**The Stoney equation: film stress from the curvature of a substrate**

A stressed film bends the substrate to which it is bonded. The curvature follows from force and moment balance, and it determines the force carried by the film. The derivation treats a cubic substrate with (001) faces, with the isotropic substrate as a parallel case.

**1. Premises and conventions**

(a) The substrate is a plate of uniform thickness h_s, linearly elastic, and flat and free of stress before the film is present. It is a cubic crystal with (001) faces, or it is isotropic.

(b) The film covers one face. It has uniform thickness h_f and is bonded to the substrate. Its stress is equibiaxial and does not vary along the plate: σ_xx = σ_yy = σ, with all other components zero. The stress may vary through the film thickness.

(c) Strains and slopes are small, so that strains are linear in the displacement gradients.

(d) No external load acts and the edges are free. The edge condition is imposed on the force and the moment per unit edge length. By Saint-Venant's principle the resulting field applies at distances from the edge that are large compared with the plate thickness.

The z axis is normal to the plate, with z = 0 at the midplane of the substrate and the film on the side of positive z. The substrate occupies −h_s/2 < z < h_s/2 and the film h_s/2 < z < h_s/2 + h_f. Tensile stress is positive. The curvature κ is positive when the film side is concave.

**2. Biaxial modulus of the substrate**

Let x and y lie along the cube axes of the (001) plate, and let the stress be σ_xx = σ_yy = σ with all other components zero. With the compliances S11 and S12, Hooke's law gives

ε_xx = ε_yy = (S11 + S12) σ,  ε_zz = 2 S12 σ,

and all shear strains vanish. The biaxial modulus M_s, defined by σ = M_s ε for the in-plane strain ε, is therefore

M_s = 1/(S11 + S12).  (1)

To express it through the stiffnesses, set σ_zz = 0:

C11 ε_zz + 2 C12 ε = 0, so ε_zz = −2 C12 ε/C11.

The in-plane stress is then

σ = (C11 + C12) ε + C12 ε_zz = (C11 + C12 − 2 C12²/C11) ε,

which factorises to

M_s = (C11 − C12)(C11 + 2 C12)/C11.  (2)

An equibiaxial stress tensor keeps its form under rotation about z, and so does the equibiaxial in-plane strain. Hence M_s is the same for every in-plane direction of the (001) plate.

Mechanical stability of a cubic crystal requires C11 − C12 > 0 and C11 + 2 C12 > 0. Since 3 C11 = 2(C11 − C12) + (C11 + 2 C12), C11 is positive too, and therefore M_s > 0.

For an isotropic substrate with Young's modulus E_s and Poisson ratio ν_s, S11 = 1/E_s and S12 = −ν_s/E_s. Equation (1) becomes M_s = E_s/(1 − ν_s).

**3. Deformation of the substrate**

Consider the displacement field

u_x = (ε₀ − κz) x,  u_y = (ε₀ − κz) y,
u_z = κ(x² + y²)/2 + 2 S12 M_s (ε₀ z − κz²/2),

with constants ε₀ and κ. Differentiation gives the in-plane strains

ε_xx = ε_yy = ε₀ − κz.  (3)

The shear strain ε_xz = (∂u_x/∂z + ∂u_z/∂x)/2 = (−κx + κx)/2 vanishes. So does ε_yz by the same step, and ε_xy vanishes because u_x does not depend on y nor u_y on x. The normal strain is ε_zz = 2 S12 M_s (ε₀ − κz), which is the value that Section 2 requires for an equibiaxial stress

σ(z) = M_s (ε₀ − κz).  (4)

This stress depends on z alone and has no component with an index z. It therefore satisfies local equilibrium, ∂σ_ij/∂x_j = 0, and leaves both faces of the substrate free of traction. The film stress of premise (b) exerts no traction on the interface either, so the two fields fit together.

The midplane has the shape w = κ(x² + y²)/2. It is a shallow bowl open towards the film when κ > 0, in agreement with the sign convention. The constant ε₀ is the in-plane strain of the midplane. Both constants are fixed by the edge conditions.

**4. Force and moment balance**

On a cut normal to the plate, the traction is parallel to the normal of the cut and has magnitude σ(z), whatever the in-plane direction of that normal. A free edge thus requires two conditions, the same for every outline of the plate:

∫ σ dz = 0,  ∫ z σ dz = 0,  (5)

where the integrals run over substrate and film.

Define the film force per unit width,

F = ∫_film σ dz = σ_f h_f,

where σ_f is the mean stress in the film in the bent state. In the substrate part of the force integral the term linear in z cancels by symmetry. The first condition becomes

M_s h_s ε₀ + F = 0, so ε₀ = −F/(M_s h_s).  (6)

In the substrate part of the moment integral the term with ε₀ cancels, and ∫ z² dz = h_s³/12. The second condition becomes

M_s κ h_s³/12 = ∫_film z σ dz.  (7)

Write z = h_s/2 + ζ in the film, where ζ is the height above the interface. For F ≠ 0 define the stress-weighted height

ζ_c = (1/F) ∫_film ζ σ dζ.

The right side of (7) is then F(h_s/2 + ζ_c), and

κ = [6F/(M_s h_s²)] (1 + 2ζ_c/h_s).  (8)

No elastic law for the film has been used. Equation (8) holds for any film stress that satisfies premise (b), whether it arose by growth, by thermal mismatch or by plastic flow.

**5. The thin-film limit**

If σ has one sign throughout the film, ζ_c is a weighted mean of heights between 0 and h_f. The bracket in (8) then lies between 1 and 1 + 2h_f/h_s. For h_f/h_s → 0 it tends to 1, which gives the Stoney equation:

σ_f h_f = M_s h_s² κ/6.  (9)

Since M_s > 0, a tensile film makes its own side concave and a compressive film makes it convex.

The strain distribution follows from (6) and (9). At the film side of the substrate,

ε₀ − κh_s/2 = −F/(M_s h_s) − 3F/(M_s h_s) = −4F/(M_s h_s),  (10)

and at the bare side ε₀ + κh_s/2 = 2F/(M_s h_s). The strain vanishes at z = ε₀/κ = −h_s/6, which lies at a depth 2h_s/3 below the interface. The neutral plane is thus displaced from the midplane, because the film force compresses or stretches the substrate as well as bending it.

**6. Where the film modulus enters**

The stress σ_f belongs to the bent state. Another useful quantity is σ₀, the stress that the film would have if the substrate were held flat and unstrained. To relate the two, assume in this section that the film is homogeneous and linearly elastic with biaxial modulus M_f, and that σ₀ is uniform. The bonded film follows the strain (3), so

σ(z) = σ₀ + M_f (ε₀ − κz) in the film.

Let η = h_f/h_s and m = M_f/M_s. The centre of the film lies at z = (h_s + h_f)/2, and averaging gives

F = σ₀ h_f + M_f h_f [ε₀ − κ(h_s + h_f)/2].  (11)

About this centre the stress varies linearly with slope −M_f κ. The film moment is therefore

∫_film z σ dz = F(h_s + h_f)/2 − M_f κ h_f³/12.

Insertion into (7) yields

κ = [6F/(M_s h_s²)] (1 + η)/(1 + mη³).  (12)

Now substitute (6) and (12) into (11):

F = σ₀ h_f − mηF − 3mη(1 + η)² F/(1 + mη³).

Collecting the terms in F and multiplying by 1 + mη³ gives

F = σ₀ h_f (1 + mη³)/D,
D = 1 + 4mη + 6mη² + 4mη³ + m²η⁴.  (13)

With (12) the curvature is

κ = [6σ₀ h_f/(M_s h_s²)] (1 + η)/D.  (14)

For fixed m, expansion in η gives

(1 + η)/D = 1 + (1 − 4m)η + O(η²).

To leading order the curvature is independent of the film modulus, and σ₀ and σ_f may be interchanged in (9). At first order they differ. The term −4mη is the relaxation of the film by the interface strain (10). Expressed through σ_f, equation (12) contains the film modulus first at order η³.

The curvature (14), divided by its thin-film value 6σ₀h_f/(M_s h_s²), is plotted against the thickness ratio η for the fixed modulus ratios m = 1/4, 1 and 4. All three curves approach the Stoney limit for thin films. The stiffer the film relative to the substrate, the smaller the thickness ratio at which the curvature falls noticeably below that limit.

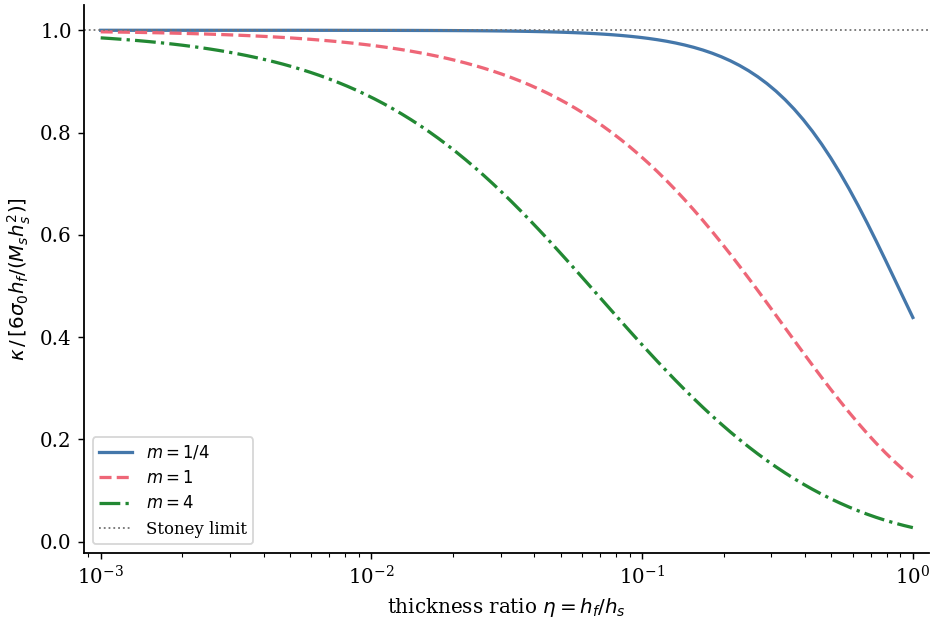

**7. Deflection of a cantilever**

Let a strip of free length L lie along x. At x = 0 its axis is held with zero deflection and zero slope, while the strip remains free to curve across its width. The last condition is needed because the solution has w = κy²/2 along the line x = 0, which a rigid clamp across the full width would suppress.

Under these conditions d²w/dx² = κ along the axis. Two integrations from the held end give w(L) = κL²/2. With (9),

w(L) = 3σ_f h_f L²/(M_s h_s²).

The relation is linear in the film force. Between two states of the film the tip therefore moves by

Δw = 3 Δ(σ_f h_f) L²/(M_s h_s²),  (15)

with positive Δw towards the film side. For a difference of states, the thin-film limit means that the change of 2Fζ_c/h_s is small compared with the change of F, as comparison with (8) shows.

**8. Illustration: sputtered tungsten on Si(001)**

A silicon strip with (001) faces has thickness h_s = 0.3 mm and free length L = 40 mm, and is held as described in Section 7. It is flat before deposition. A tungsten film of thickness h_f = 150 nm is then sputtered onto one face. Afterwards the tip is found displaced by 0.045 mm towards the bare side. These dimensions and the reading are data of the exercise.

The compiled stiffnesses of silicon are C11 = 165.64 GPa and C12 = 63.94 GPa (Oses 2018). Equation (2) gives

M_s = 180.2 GPa.

The displacement is away from the film side, so w(L) is negative. The curvature is

κ = 2w(L)/L² = −0.0563 m⁻¹,

which corresponds to a radius of curvature of 17.8 m. The Stoney equation (9) then gives the film force and the mean film stress:

σ_f h_f = −152 N/m,
σ_f = −1.014 GPa.

The film is under compression.

The thickness ratio is η = 5.00 × 10⁻⁴. If the stress has one sign throughout the film, the bracket in (8) exceeds 1 by at most 2η, or 0.10 per cent. The magnitude of σ_f from (9) is too large by no more than this fraction, whatever the film modulus.

The stress σ₀ for a substrate held flat does require a film modulus. For a model film with an assumed biaxial modulus M_f = 500 GPa, equation (14) gives

σ₀ = −1.019 GPa.

Its magnitude exceeds that of the Stoney value by 0.51 per cent. In this model, bending and stretching of the substrate relieve part of the compression, while the film force itself follows from the substrate's modulus and the measured deflection.